Dear Marta,

For a feed of SiH₂Cl₂, HCl and H₂ over solid silicon, the HCl addition at which growth turns into etching follows from a square root and a fourth root. I derive it here in a small model with four gases, put numbers in at 1150 K, and then compare it with the statement for any set of chlorosilanes.

## Feed, species and conventions

Let the feed contain $r$ molecules of HCl per molecule of SiH₂Cl₂. Its chlorine-to-silicon ratio is then $2+r$. I write $n$ for the feed pressure of SiH₂Cl₂ and $h$ for that of H₂. A feed pressure is the pressure the gas would exert before reaction, in the same volume and at the same temperature. The gases are ideal, the gas volume is fixed, and the gas reaches chemical equilibrium.

After reaction the model keeps four gases: SiCl₄, SiCl₂, HCl and H₂, with partial pressures $p_4$, $p_2$, $p_C$ and $p_H$. The SiH₂Cl₂ is taken to be fully converted. Solid silicon is pure and has activity 1. Two reactions connect it to the gas:

$$\mathrm{SiCl_4+2H_2=Si+4HCl},\qquad K_1=\frac{p_C^4}{p_4\,p_H^2},$$

$$\mathrm{SiCl_4+Si=2SiCl_2},\qquad K_2=\frac{p_2^2}{p_4}.$$

Both constants have the dimension of a pressure. These two expressions hold when gas and solid are in equilibrium.

SiCl₂ is needed in the model. Take $r=2$, so that the feed has four chlorine atoms per silicon atom. If SiCl₄ were the sole silicon carrier in the gas, it would use up all the chlorine, and zero growth would demand $p_C=0$. The first equilibrium forbids that for positive $p_4$ and $p_H$. With SiCl₂ present, some chlorine is left over for HCl.

## The boundary in closed form

At zero growth no silicon passes between gas and solid, so all three elements are conserved in the gas:

$$\text{Si:}\quad n=p_2+p_4,$$

$$\text{Cl:}\quad (2+r)n=2p_2+4p_4+p_C,$$

$$\text{H:}\quad (2+r)n+2h=p_C+2p_H.$$

Inserting the first balance into the second, and the result into the third, gives

$$p_C=rn-2p_4,\qquad p_H=h+n+p_4.$$

The hydrogen pressure at the boundary thus includes the hydrogen released by the chlorosilane, and $r$ has dropped out of it. This is what keeps the problem explicit.

Now set $p_2=K_2a$. The second equilibrium gives $p_4=K_2a^2$, and the silicon balance becomes $a+a^2=n/K_2$. Its positive root is

$$a=\frac{1}{2}\left(\sqrt{1+\frac{4n}{K_2}}-1\right).$$

The first equilibrium supplies $p_C=(K_1p_4p_H^2)^{1/4}$. The chlorine balance then yields the boundary value of $r$:

$$\boxed{\,r_b=\frac{2p_4+\left[K_1\,p_4\,(h+n+p_4)^2\right]^{1/4}}{n},\qquad p_4=K_2a^2\,}$$

You choose $n$ and $h$, and the formula returns the HCl addition for zero growth. Since $p_4$ depends on $n$ alone, adding H₂ at fixed $n$ raises $r_b$: more HCl is needed to stop growth.

## Which side grows

To find the sign of the growth, let the gas equilibrate with itself first, without exchanging silicon with the solid. The reaction is

$$\mathrm{SiCl_2+2HCl=SiCl_4+H_2}.$$

Combining the two earlier equilibria gives its constant as $p_4p_H/(p_2p_C^2)=1/\sqrt{K_1K_2}$. The element balances still hold, because no silicon has left the gas. With $p_4=sn$ they turn this condition into

$$\frac{s\,(1+h/n+s)}{(1-s)(r-2s)^2}=\frac{n}{\sqrt{K_1K_2}}.$$

Here $s$ lies between 0 and the smaller of 1 and $r/2$. Over that interval the left side rises from zero without bound, so there is one solution. At fixed $s$ the left side falls when $r$ grows, so the solution $s$ increases with $r$.

The silicon activity of this gas, measured against the solid, is

$$a_{\mathrm{Si}}=\frac{p_2^2}{K_2p_4}=\frac{n(1-s)^2}{K_2\,s}.$$

It decreases as $s$ increases, hence it decreases as $r$ increases. As $r$ goes to zero, $s$ goes to zero and the activity grows without bound. As $r$ grows without bound, $s$ approaches 1 and the activity approaches zero. It therefore passes through 1 once, at $r=r_b$.

Silicon moves to the phase in which its chemical potential is lower. For $r<r_b$ the activity exceeds 1 and silicon deposits. For $r>r_b$ it is below 1 and the solid is etched.

## Numbers at 1150 K

For the model I assume standard reaction Gibbs energies of 100 kJ/mol for the first reaction and 80 kJ/mol for the second. With the standard pressure $p^\circ=$ 10⁵ Pa, the relation $K_i=p^\circ\exp(-\Delta G_i^\circ/RT)$ gives $K_1=$ 2.87 Pa and $K_2=$ 23.2 Pa. All numbers below belong to this model.

Take $h=$ 100 Pa and $n=$ 20 Pa. Then:

1. The square root gives $a=$ 0.554.
2. The silicon carriers have $p_2=$ 12.9 Pa and $p_4=$ 7.13 Pa.
3. The hydrogen pressure is $p_H=h+n+p_4=$ 127 Pa.
4. The first equilibrium gives $p_C=$ 24.0 Pa.
5. The chlorine balance gives $r_b=$ 1.912.

The table repeats this for two larger feeds at the same $h$. Its last column is the silicon activity for a feed with $r=$ 1.85, obtained by solving the gas-only condition for $s$.

| $n$ (Pa) | $p_2$ (Pa) | $p_4$ (Pa) | $p_C$ (Pa) | $r_b$ | $a_{\mathrm{Si}}$ at $r=$ 1.85 |
|---|---|---|---|---|---|
| 20 | 12.9 | 7.13 | 24.0 | 1.912 | 1.081 |
| 40 | 21.0 | 19.0 | 34.3 | 1.806 | 0.934 |
| 160 | 50.5 | 110 | 80.9 | 1.875 | 1.061 |

The pressures $p_2$, $p_4$ and $p_C$ refer to the boundary, where $r=r_b$.

The boundary value falls from the first row to the second and rises again in the third. A feed with $r=$ 1.85 consequently deposits silicon at the smallest $n$, etches at the middle one, and deposits again at the largest. Raising the total supply of a fixed SiH₂Cl₂/HCl mixture can therefore reverse the sign of the growth twice.

The boundary curve dips below the line $r=$ 1.85 and rises back above it as $n$ increases. It shows $r_b$ against $n$ at $h=$ 100 Pa and 1150 K. Where the curve lies above the line, this feed deposits silicon; between the two crossings it etches.

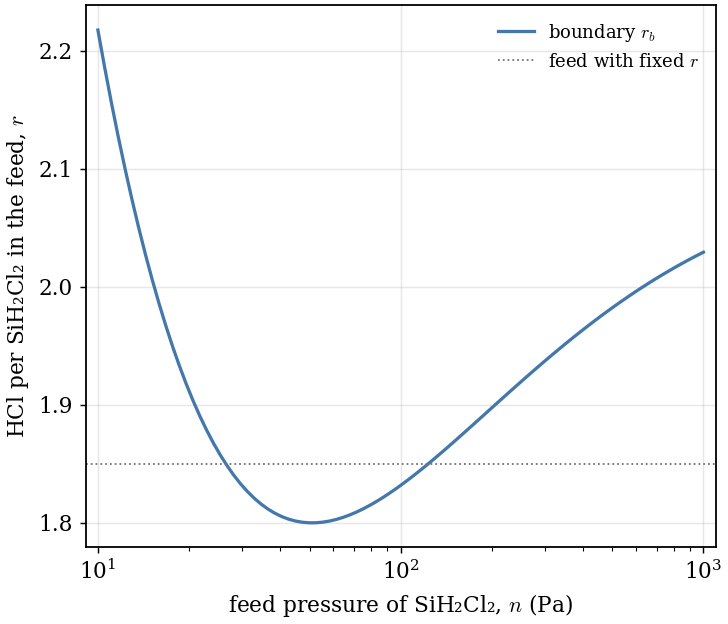

## Comparison with the SiCl₄ rule

One SiH₂Cl₂ and two HCl contain the same atoms as one SiCl₄ and two H₂. At equilibrium the gas does not retain which molecules supplied the atoms, so $r=2$ must reproduce the rule for a SiCl₄/H₂ feed.

It does. In terms of the equilibrium pressures, the chlorine balance reads

$$p_C=r\,p_2-(2-r)\,p_4.$$

At $r=2$ the SiCl₄ term vanishes and $p_C=2p_2$. Raise this to the fourth power, and use $p_C^4=K_1p_4p_H^2$ and $p_2^4=K_2^2p_4^2$:

$$K_1p_4p_H^2=16K_2^2p_4^2\quad\Longrightarrow\quad p_4=\frac{K_1p_H^2}{16K_2^2}.$$

Here $p_4$ and $p_H$ are equilibrium pressures. The silicon supplied by the feed is $p_4+p_2$, which is larger than $p_4$.

For $r\ne2$ the condition $p_C=2p_2$ no longer marks the boundary. In the first row of the table $r_b<2$, and $p_C=$ 24.0 Pa lies below $2p_2=$ 25.7 Pa. The difference is the term $(2-r_b)(p_2+p_4)$, since $2p_2-p_C=(2-r_b)n$.

The closed form also tells you where the 1:2 mixture of SiH₂Cl₂ and HCl changes sign. Put $p_4=K_2a^2$ and $p_H=h+K_2(a+2a^2)$ into the SiCl₄ rule, and define $c=\frac14\sqrt{K_1/K_2}$. The square root of the rule becomes

$$2c\,a^2-(1-c)\,a+\frac{c\,h}{K_2}=0,$$

$$a_\pm=\frac{1-c\pm\sqrt{(1-c)^2-8c^2h/K_2}}{4c}.$$

Between the roots the quadratic is negative, which means $p_C<2p_2$ at the boundary composition. Then $r_b<2$, and the 1:2 mixture etches. Outside the roots it deposits.

With $n_\pm=K_2(a_\pm+a_\pm^2)$ and $h=$ 100 Pa, etching extends from $n_-=$ 15.3 Pa to $n_+=$ 632 Pa. For $c<1$, which holds here, the two roots merge when

$$h=\frac{K_2(1-c)^2}{8c^2},$$

which is 313 Pa in this model. With more hydrogen than that in the feed, the 1:2 mixture deposits silicon at every $n$.

## The general balance, and SiHCl₃

Now allow any set of gases with one silicon atom per molecule. Species $i$ carries $c_i$ chlorine atoms, and HCl is the sole chlorine carrier without silicon. At zero growth the gas retains the chlorine-to-silicon ratio of the feed:

$$\sum_i c_ip_i+p_C=(2+r)\sum_i p_i$$

$$\Longrightarrow\quad p_C=\sum_i(2+r-c_i)\,p_i.$$

The small model is the case with $c_i=4$ and $c_i=2$. Adding SiHCl₃, with partial pressure $p_3$, gives

$$p_C=r\,p_2+(r-1)\,p_3-(2-r)\,p_4.$$

At $r=2$ this is $p_C=2p_2+p_3$. Unconverted SiH₂Cl₂ would add $r$ times its own pressure to the right side.

To get numbers, add the equilibrium

$$\mathrm{SiCl_4+H_2=SiHCl_3+HCl},\qquad K_3=\frac{p_3p_C}{p_4p_H}.$$

The constant $K_3$ has no dimension. At $r=2$ the boundary still has a closed form. Express $p_C$, $p_2$ and $p_3$ through $p_4$ and write $z=p_4^{1/4}$. Dividing the condition by $z$ leaves a quadratic equation:

$$K_1^{1/4}p_H^{1/2}=2\sqrt{K_2}\,z+K_3K_1^{-1/4}p_H^{1/2}\,z^2.$$

Its positive root, raised to the fourth power, is

$$p_4=\frac{K_1p_H^2}{\left(\sqrt{K_2}+\sqrt{K_2+K_3p_H}\right)^4}.$$

For $K_3=0$ the bracket becomes $2\sqrt{K_2}$, and the earlier rule returns. For $K_3>0$ the denominator is larger, so SiHCl₃ lowers the boundary value of $p_4$ at a given $p_H$.

I assume a standard Gibbs energy of 35 kJ/mol for this third reaction, so $K_3=$ 0.0257. At an equilibrium hydrogen pressure of 200 Pa, the boundary pressure of SiCl₄ is 13.3 Pa without SiHCl₃ and 10.8 Pa with it. The reduction is 19 percent.

For other values of $r$, hold $p_4$ and $p_H$ fixed. This also fixes $p_2$ and $p_C$, and the balance gives

$$r_b'=\frac{p_C+2p_4+p_3}{p_2+p_4+p_3}=\frac{r_b(p_2+p_4)+p_3}{(p_2+p_4)+p_3}.$$

The new boundary value is a weighted mean of the old one and 1. SiHCl₃ therefore lowers it whenever $r_b>1$. With $p_4$ and $p_H$ from the first row of the table, $p_3=$ 0.972 Pa, and the boundary moves from 1.912 to 1.870.

## Reading the constants from two boundary points

Within the four-gas model, two zero-growth measurements at the same temperature and the same $n$ determine both $K_1$ and $K_2$. Let the boundary lie at $r_1$ for hydrogen feed $h_1$, and at $r_2$ for $h_2>h_1$. Since $p_4$ is the same at both points, the first equilibrium gives

$$\frac{r_2n-2p_4}{r_1n-2p_4}=\sqrt{\frac{h_2+n+p_4}{h_1+n+p_4}}.$$

Here $r_2>r_1$, because more hydrogen raises the boundary. The left side then increases with $p_4$ for $0<p_4<r_1n/2$, while the right side decreases. There is at most one solution in that interval. Once $p_4$ is known,

$$K_2=\frac{(n-p_4)^2}{p_4},\qquad K_1=\frac{(r_1n-2p_4)^4}{p_4(h_1+n+p_4)^2}.$$

As a numerical illustration, I generated two points from the model at $n=$ 20 Pa. They are $r_1=$ 1.912 at $h_1=$ 100 Pa and $r_2=$ 2.911 at $h_2=$ 400 Pa. Solving the ratio equation with the unrounded values gives $p_4=$ 7.13 Pa. The last two formulas then return $K_2=$ 23.2 Pa and $K_1=$ 2.87 Pa, the constants that were put in.

With kind regards,

Jonas